# Streaking relation and transport delay of photoelectrons from a solid

## Result

An extreme-ultraviolet (XUV) pulse releases an electron in a solid at time $t_x$. The electron leaves the surface at $t_{\rm exit}=t_x+T$ with kinetic momentum $\mathbf p_0=m\mathbf v_0$ and enters an infrared field with vector potential $\mathbf A(t)$. After the infrared pulse its momentum is

$$\mathbf p_f=\mathbf p_0-e\mathbf A(t_{\rm exit}),\tag{1}$$

and to first order in $\mathbf A$ its energy has changed by

$$\Delta E=-e\,\mathbf v_0\cdot\mathbf A(t_{\rm exit}).\tag{2}$$

For normal emission from uniformly distributed emitters, with inelastic mean free path $\lambda$ and velocity $v$ inside the solid, the mean transport delay is

$$\langle T\rangle=\frac{\lambda}{v}+\frac{d}{v_d}.\tag{3}$$

The second term belongs to an overlayer of thickness $d$ in which the electron has velocity $v_d$. It is absent for a bare surface.

In a field of angular frequency $\omega$, the delay read from the phase of the streaking trace is

$$t_s=\frac1\omega\arctan\frac{\omega\lambda}{v}+\frac{d}{v_d},\tag{4}$$

which tends to $\langle T\rangle$ as $\omega\to0$.

If the emitters lie on planes of spacing $s$, the outermost at depth $s/2$, equations (3) and (4) become

$$\langle T\rangle=\frac{s}{2v}\coth\frac{s}{2\lambda}+\frac d{v_d},\tag{5}$$

$$t_s=\frac1\omega\arctan\!\left[\coth\frac{s}{2\lambda}\,\tan\frac{\omega s}{2v}\right]+\frac d{v_d},\qquad 0<\frac{\omega s}{v}<\pi.\tag{6}$$

## Premises and conventions

1. The electron has charge $-e$, with $e>0$, and mass $m$. Its motion is classical and nonrelativistic.
2. The infrared electric field is $\mathbf E=-d\mathbf A/dt$ outside the solid and zero inside. It is directed along the surface normal and is uniform over the electron's path in vacuum. $\mathbf A$ vanishes after the pulse.
3. The surface barrier is a static potential step of zero width. It changes the normal velocity from $v$ inside to $v_0$ outside.
4. The XUV pulse releases electrons at all depths at the same instant $t_x$ and with equal probability per emitter. Each electron starts at once with its velocity $v$ towards the surface.
5. Inelastic collisions occur with probability $dz/\lambda$ in a path element $dz$ and remove the electron from the line. Elastic scattering is left out.
6. An overlayer does not emit into the line considered. The infrared field then begins at the outer face of the overlayer.
7. For the phase of the trace, $A(t)=A_0\cos\omega t$ at the exit times that contribute, where $A$ is the component along the outward normal.

Depth $z$ is measured from the surface of the emitting solid. A positive delay means a later exit.

## Proof of the streaking relation

Outside the solid, Newton's equation reads

$$m\frac{d\mathbf v}{dt}=-e\mathbf E=e\frac{d\mathbf A}{dt}.$$

Hence $m\mathbf v-e\mathbf A$ is constant in vacuum. This is the canonical momentum for charge $-e$.

At the surface, the infrared field is finite and the crossing takes no time, so the field transfers no momentum there. The electron therefore enters the field with the kinetic momentum $\mathbf p_0$ that the static barrier leaves it. Equating the constant just after exit to its value after the pulse gives

$$\mathbf p_0-e\mathbf A(t_{\rm exit})=\mathbf p_f-0,$$

which is equation (1). Squaring it and dividing by $2m$,

$$\frac{p_f^2}{2m}-\frac{p_0^2}{2m}
=-e\,\mathbf v_0\cdot\mathbf A(t_{\rm exit})+\frac{e^2A(t_{\rm exit})^2}{2m}.\tag{7}$$

Dropping the quadratic term gives equation (2). For normal emission, the amplitude of the quadratic term divided by that of the linear term is $eA_0/(2mv_0)$.

The streaking shift contains the vacuum velocity $v_0$, while the transport time contains the inner velocity $v$.

## Proof of the mean delay

Let $P(z)$ be the probability that an electron from depth $z$ reaches the surface without an inelastic collision. At normal emission the path length equals the depth, so premise 5 gives $dP/dz=-P/\lambda$ with $P(0)=1$, and thus $P=e^{-z/\lambda}$.

For a uniform density of emitters, the normalized depth distribution of the detected electrons is

$$w(z)=\frac{e^{-z/\lambda}}{\int_0^\infty e^{-z'/\lambda}dz'}=\frac{e^{-z/\lambda}}{\lambda}.$$

The travel time from depth $z$ is $z/v$. Integration by parts gives

$$\int_0^\infty\frac zv\,\frac{e^{-z/\lambda}}{\lambda}\,dz
=\frac1v\int_0^\infty e^{-z/\lambda}dz=\frac\lambda v.$$

An overlayer multiplies every survival probability by the same factor, which cancels in $w(z)$. It adds the same time $d/v_d$ to every path. This proves equation (3).

## Proof of the phase delay

By equation (2), the mean energy shift of a line is proportional to $\langle A(t_x+T)\rangle$. Write $\langle e^{i\omega T}\rangle=Re^{i\varphi}$ with $R>0$. Then

$$\langle A(t_x+T)\rangle=A_0\,\mathrm{Re}\!\left[e^{i\omega t_x}\langle e^{i\omega T}\rangle\right]
=R\,A_0\cos(\omega t_x+\varphi).$$

The trace is that of electrons which all exit a time $t_s=\varphi/\omega$ after release, with its amplitude multiplied by $R$. Plotted against $t_x$, it is displaced towards earlier $t_x$ by $t_s$.

For uniform emitters without an overlayer, set $\tau=\lambda/v$ and $u=z/\lambda$:

$$\langle e^{i\omega T}\rangle=\int_0^\infty e^{-u(1-i\omega\tau)}du=\frac1{1-i\omega\tau}.$$

The phase of this number is $\arctan\omega\tau$, and its modulus is $R=(1+\omega^2\tau^2)^{-1/2}$. An overlayer multiplies the average by $e^{i\omega d/v_d}$ and so adds $\omega d/v_d$ to the phase. Division by $\omega$ gives equation (4). Since $\arctan x/x\to1$ as $x\to0$, $t_s$ tends to $\langle T\rangle$.

## Proof for emitting planes

Let the planes lie at $z_n=(n+\tfrac12)s$, with $n=0,1,2,\dots$. Their weights are proportional to $e^{-z_n/\lambda}$. For $\mathrm{Re}\,a>0$ the geometric series gives

$$S(a)=\sum_{n=0}^\infty e^{-a(n+1/2)}=\frac{e^{-a/2}}{1-e^{-a}}=\frac1{2\sinh(a/2)}.$$

The mean of $n+\tfrac12$ is $-S'(a)/S(a)=\tfrac12\coth(a/2)$ at $a=s/\lambda$. Multiplication by $s/v$ gives the first term of equation (5).

With $y=s/(2\lambda)$ and $\theta=\omega s/v$, the phase average is

$$\langle e^{i\omega T}\rangle=\frac{S(2y-i\theta)}{S(2y)}
=\frac{\sinh y}{\sinh y\cos(\theta/2)-i\cosh y\sin(\theta/2)}.$$

For $0<\theta<\pi$ the real part of the denominator is positive, so the phase is $\arctan[\coth y\tan(\theta/2)]$. The overlayer again adds $\omega d/v_d$, and equation (6) follows.

Since $\tanh y<y$ for $y>0$, the mean depth $(s/2)\coth y=\lambda y\coth y$ exceeds $\lambda$. As $s\to0$ at fixed $\lambda$, $y\coth y\to1$ and the uniform result returns.

## Illustration: a core and a valence line of a WSe₂ model

The surface normal is taken along the $c$ axis of 2H-WSe₂. The compiled lattice constant is $c=$ 12.96 Å (arXiv:1605.07067). The 2H cell contains two layers, related by the half translation of the $6_3$ screw axis, so the layer spacing is $s=c/2=$ 6.48 Å.

In the model, core electrons start from the middle plane of each layer, and the surface lies $s/2$ above the outermost such plane. Valence electrons start from a uniform density. Equations (5) and (6) therefore serve the core line, and equations (3) and (4) the valence line.

The following parameters are assumed:

- Vacuum kinetic energies are 55 eV for the core line and 85 eV for the valence line.
- The surface step is $U=$ 15 eV, and the inner velocity is $v=\sqrt{2(E_0+U)/m}$, where $E_0=mv_0^2/2$ is the vacuum kinetic energy.
- The mean free paths are 5 Å for the core line and 5.5 Å for the valence line.

The infrared wavelength is given as 800 nm, and the field amplitude just outside the surface as $E_{\rm IR}=$ 0.5 V/nm. Thus $A_0=E_{\rm IR}/\omega$.

| Quantity, bare surface | Core line | Valence line |
|---|---|---|
| Inner velocity $v$ (m/s) | 4.96 × 10⁶ | 5.93 × 10⁶ |
| Mean emission depth (Å) | 5.68 | 5.5 |
| Mean delay $\langle T\rangle$ (as) | 114 | 92.7 |
| Phase delay $t_s$ (as) | 113 | 91.3 |
| Streaking amplitude $ev_0A_0$ for one exit time (eV) | 0.934 | 1.16 |
| Ratio $eA_0/(2mv_0)$ | 0.00425 | 0.00342 |

The core line leaves later than the valence line. The difference is 21.8 as in the mean delay and 21.4 as in the phase delay. If the core emitters were also spread uniformly, the difference in mean delay would be 8.03 as. The position of the emitting planes thus contributes 13.7 as in this model.

The delay of the core line from a bare surface is plotted against the mean free path $\lambda$, for emitting planes and for uniform emitters, with the vacuum energy fixed at 55 eV, the surface step at 15 eV, the layer spacing at 6.48 Å and the infrared wavelength at 800 nm. At short $\lambda$ both delays for planes level off near $s/(2v)=$ 65.3 as, the travel time from the outermost plane, while those for uniform emitters fall towards zero. At long $\lambda$ the arrangement of the emitters matters little, and the phase delay drops visibly below the mean delay.

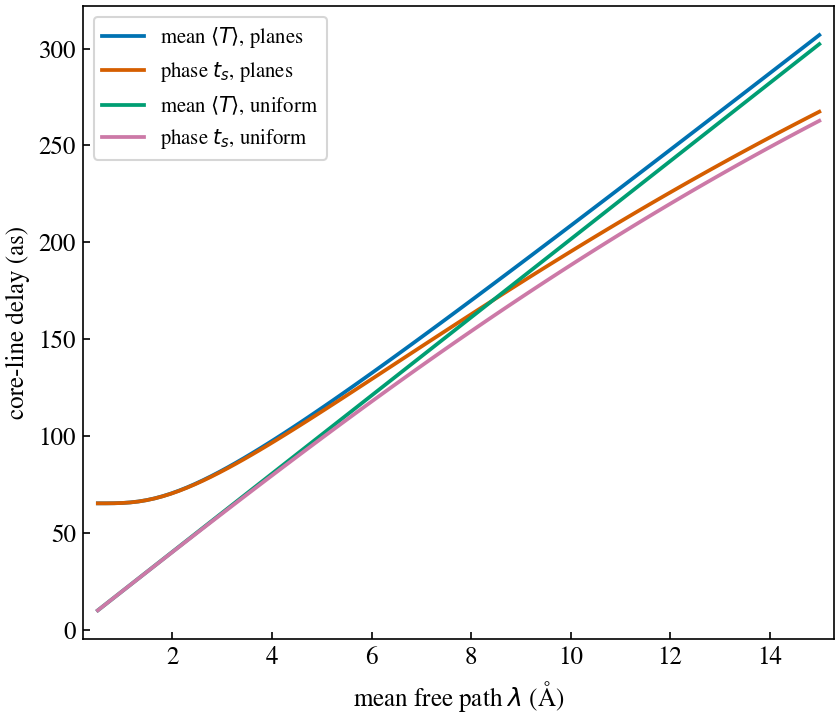

Now let an overlayer of assumed thickness $d=$ 3 Å cover the surface, with the assumed condition that each electron keeps its inner velocity there, $v_d=v$. It adds 60.5 as to the core line and 50.6 as to the valence line. The core line then trails the valence line by a phase delay of

$$\Delta t_s=t_s^{\rm core}-t_s^{\rm val}=$$ 31.3 as.